**Error of the steady-state approximation for NF₂ formed from NF₃**

**1. Model and conventions**

When NF₃ breaks up in a hot reactor, the loss of one fluorine atom leaves the radical NF₂, which is then consumed in turn. Write A for NF₃, B for NF₂ and C for products that do not re-form NF₂. The model is

A → B, with rate constant k₁ (fluorine atom released alongside B),
B → C, with rate constant k₂.

The premises are:

(a) Both steps are first order and irreversible, and no other reaction forms or consumes A or B.
(b) The gas is a uniform, closed parcel of fixed volume and temperature, and k₁ and k₂ are constant in time.
(c) 0 < k₁ < k₂.
(d) At t = 0 the concentration of A is [A]₀ > 0. The initial concentration of B is first left general and then set to zero.

The rate equations are

d[A]/dt = −k₁[A],  (1)
d[B]/dt = k₁[A] − k₂[B].  (2)

The steady-state approximation sets the right-hand side of (2) to zero while [A] keeps its momentary value from (1). It gives

[B]ₛ = k₁[A]/k₂.  (3)

"Exact" below means the solution of (1) and (2). The relative error is referred to the exact value and counted positive when the approximation is too low:

ε = ([B] − [B]ₛ)/[B].  (4)

Two abbreviations are used: κ = k₁/k₂, which lies between 0 and 1, and Δ = k₂ − k₁, which is positive.

**2. An equation for the ratio of radical to parent**

By (1), the derivative of [A]exp(k₁t) is zero, so

[A] = [A]₀ exp(−k₁t).  (5)

This is positive at every finite time, so the ratio r = [B]/[A] is defined. The quotient rule gives

dr/dt = (1/[A]) d[B]/dt − ([B]/[A]²) d[A]/dt.

Insert (2) in the first term and (1) in the second:

dr/dt = (k₁ − k₂r) + k₁r = k₁ − Δr.  (6)

The contribution +k₁r arises because the parent in the denominator is shrinking. It turns the relaxation constant of the ratio from k₂ into k₂ − k₁.

The right-hand side of (6) vanishes at

r∞ = k₁/Δ = k₁/(k₂ − k₁).  (7)

Set y = r − r∞. Then dy/dt = k₁ − Δ(y + r∞) = −Δy, so y decays as exp(−Δt). With r₀ the initial ratio,

r = r∞ + (r₀ − r∞) exp(−Δt).  (8)

Since Δ > 0, r tends to r∞ for every starting ratio r₀ ≥ 0. The time constant of this approach is 1/Δ.

**3. The exact radical concentration**

From here on, except where r₀ is named, no B is present at the start. Then r₀ = 0, and (8) becomes

r = (k₁/Δ)[1 − exp(−Δt)].  (9)

Multiplication by (5), with k₁ + Δ = k₂ in the second exponent, gives

[B] = k₁[A]₀/(k₂ − k₁) · [exp(−k₁t) − exp(−k₂t)].  (10)

A direct count confirms this. Between times u and u + du, the amount k₁[A]₀exp(−k₁u)du of B is formed per unit volume. The fraction exp(−k₂(t − u)) of it survives until t. Hence

[B] = k₁[A]₀ exp(−k₂t) ∫₀ᵗ exp(Δu) du
  = k₁[A]₀ exp(−k₂t) [exp(Δt) − 1]/Δ,

which is (10), because −k₂ + Δ = −k₁.

**4. The relative error**

Division of (3) by [A] shows that the approximation assigns the fixed value rₛ = k₁/k₂ = κ to the ratio. Since [A] cancels in (4),

ε = 1 − rₛ/r.  (11)

With (9), and with Δ/k₂ = 1 − κ,

rₛ/r = (k₁/k₂)(Δ/k₁)/[1 − exp(−Δt)] = (1 − κ)/[1 − exp(−Δt)].

Therefore, for t > 0,

ε(t) = [κ − exp(−Δt)]/[1 − exp(−Δt)].  (12)

As t → ∞ both exponentials vanish, and

ε → κ = k₁/k₂.  (13)

The approximation then lies below the exact value by the fraction k₁/k₂ of the exact value. The same limit holds for any r₀ ≥ 0, because (8) and (11) give 1 − rₛ/r∞ = 1 − Δ/k₂ = k₁/k₂.

The reference value matters. If the same difference is divided by [B]ₛ instead of [B], the limit is r∞/rₛ − 1 = k₁/(k₂ − k₁).

**5. Origin of the error**

Equation (2) can be rearranged without approximation. Division by k₂ gives [B]ₛ − [B] = (1/k₂) d[B]/dt, and hence

ε = −(1/k₂)(1/[B]) d[B]/dt.  (14)

The error is the fractional rate of decay of the radical, measured in units of k₂. Since [B] = r[A], this fractional rate of decay is k₁ − (1/r)dr/dt. Once r has settled, the second term vanishes and the radical decays at the fractional rate k₁ of its parent. Equation (14) then gives k₁/k₂ again. What becomes stationary is the ratio [B]/[A], while [B] itself continues to fall.

This also supplies a corrected formula. With r∞ in place of rₛ,

[B]𝚌 = k₁[A]/(k₂ − k₁).  (15)

By (9), its relative excess over the exact value is

([B]𝚌 − [B])/[B] = 1/[1 − exp(−Δt)] − 1 = 1/[exp(Δt) − 1],  (16)

which tends to zero as t → ∞.

**6. Change of sign and duration of the transient**

The numerator of (12) is zero when exp(−Δt) = κ, that is, at

tₘ = ln(k₂/k₁)/(k₂ − k₁).  (17)

Before tₘ the error is negative and the approximation is too high; after tₘ it is too low. By (14), d[B]/dt is positive before tₘ and negative after it. Thus tₘ is the time at which the radical concentration has its maximum, and there the steady-state value equals the exact one.

The distance of the error from its limit follows from (12):

κ − ε = [κ − κexp(−Δt) − κ + exp(−Δt)]/[1 − exp(−Δt)]
  = (1 − κ)/[exp(Δt) − 1].  (18)

This is positive and decreases steadily, so ε rises towards κ from below. Let δ, with 0 < δ < 1, be the tolerated deviation as a fraction of κ. The condition κ − ε ≤ δκ requires exp(Δt) − 1 ≥ (1 − κ)/(δκ), or

t ≥ t_δ = (1/Δ) ln[1 + (1 − κ)/(δκ)].  (19)

The quantity 1/(k₂ − k₁) is therefore the time constant of the transient and not its whole duration. At t = 1/Δ, equation (12) gives

ε = (κe − 1)/(e − 1),

which is negative whenever k₂ > e k₁. In that case the approximation is still too high after one time constant. The number of time constants needed, Δt_δ, grows without bound as κ → 0 at fixed δ, because (1 − κ)/(δκ) does so. A smaller final error takes more time constants to reach with the same fractional accuracy.

**7. The role of k₁ < k₂**

If k₁ = k₂, equation (6) reduces to dr/dt = k₁, and r = k₁t. If k₁ > k₂, its solution with r₀ = 0 is

r = k₁[exp((k₁ − k₂)t) − 1]/(k₁ − k₂).

In both cases r grows without bound, no stationary ratio is reached, and (11) gives ε → 1. For k₁ > k₂ the expression k₁/k₂ exceeds 1 and so cannot be the limit. Premise (c) is what makes the ratio settle at r∞.

**8. Numerical illustration: NF₂ in a thermal reactor**

Take a parcel at 1300 K with an initial NF₃ partial pressure of 100 Pa and no NF₂. The rate constants at this temperature are assumed parameters of the model: k₁ = 40 s⁻¹ for the breakup of NF₃ and k₂ = 500 s⁻¹ for the loss of NF₂. The parcel stays in the reactor for 20 ms. The results are those of this model.

With the ideal-gas law as a further premise, the initial concentration is

[A]₀ = p/(k_B T) = 5.572 × 10¹⁵ cm⁻³.

The time constant is 1/(k₂ − k₁) = 2.17 ms, and the limiting error is k₁/k₂ = 8 %. For a tolerance δ of 1 %, equations (12), (17) and (19) give:

| Time | t / ms | ε / % |
|---|---|---|
| One time constant, 1/Δ | 2.17 | −45.5 |
| Maximum of [NF₂], tₘ | 5.49 | 0 |
| Error settled within δ, t_δ | 15.3 | 7.92 |
| Reactor exit | 20 | 7.991 |

The negative entry shows that after one time constant the approximation is too high. The exit lies beyond t_δ, so the error there is within the chosen tolerance of its limit.

The change of sign at tₘ, derived in section 6, appears in the plot of the NF₂ concentration against time for k₁ = 40 s⁻¹, k₂ = 500 s⁻¹, 1300 K and an initial NF₃ pressure of 100 Pa. The steady-state curve starts too high, crosses the exact curve at its maximum at 5.49 ms and stays below it from then on. The corrected curve starts higher still, but merges with the exact one as the transient dies out.

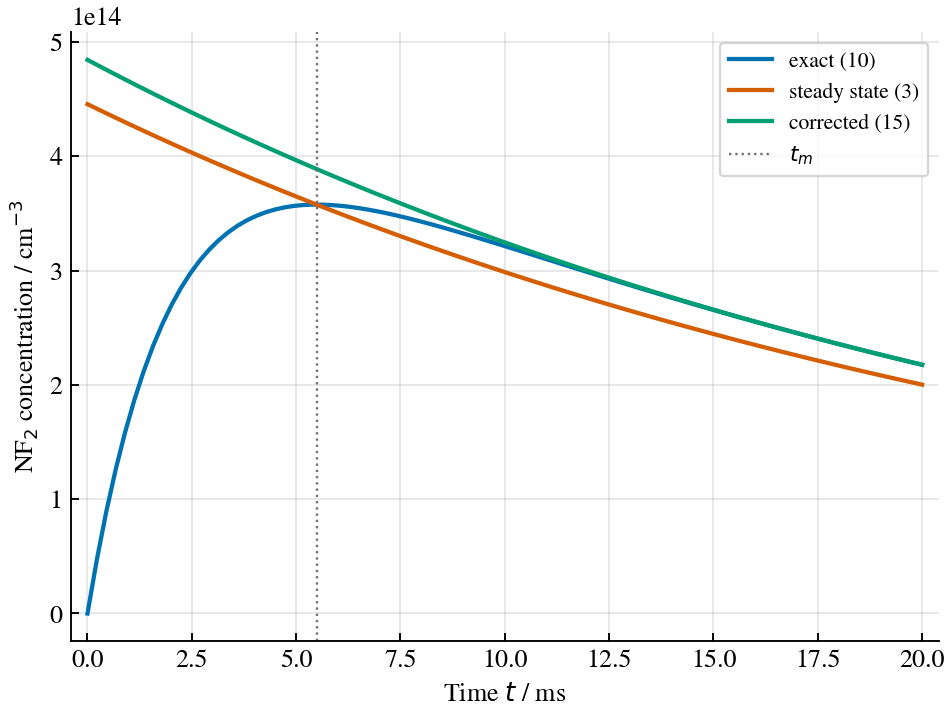

The concentrations at the exit are

[NF₃] = [A]₀ exp(−k₁t) = 2.503 × 10¹⁵ cm⁻³,
[NF₂] from (10) = 2.177 × 10¹⁴ cm⁻³,
[NF₂]ₛ from (3) = 2.003 × 10¹⁴ cm⁻³.

The steady-state value is too low by 1.74 × 10¹³ cm⁻³, which is 7.991 % of the exact value. The corrected formula (15) gives 2.177 × 10¹⁴ cm⁻³, with a relative excess of 0.0101 %.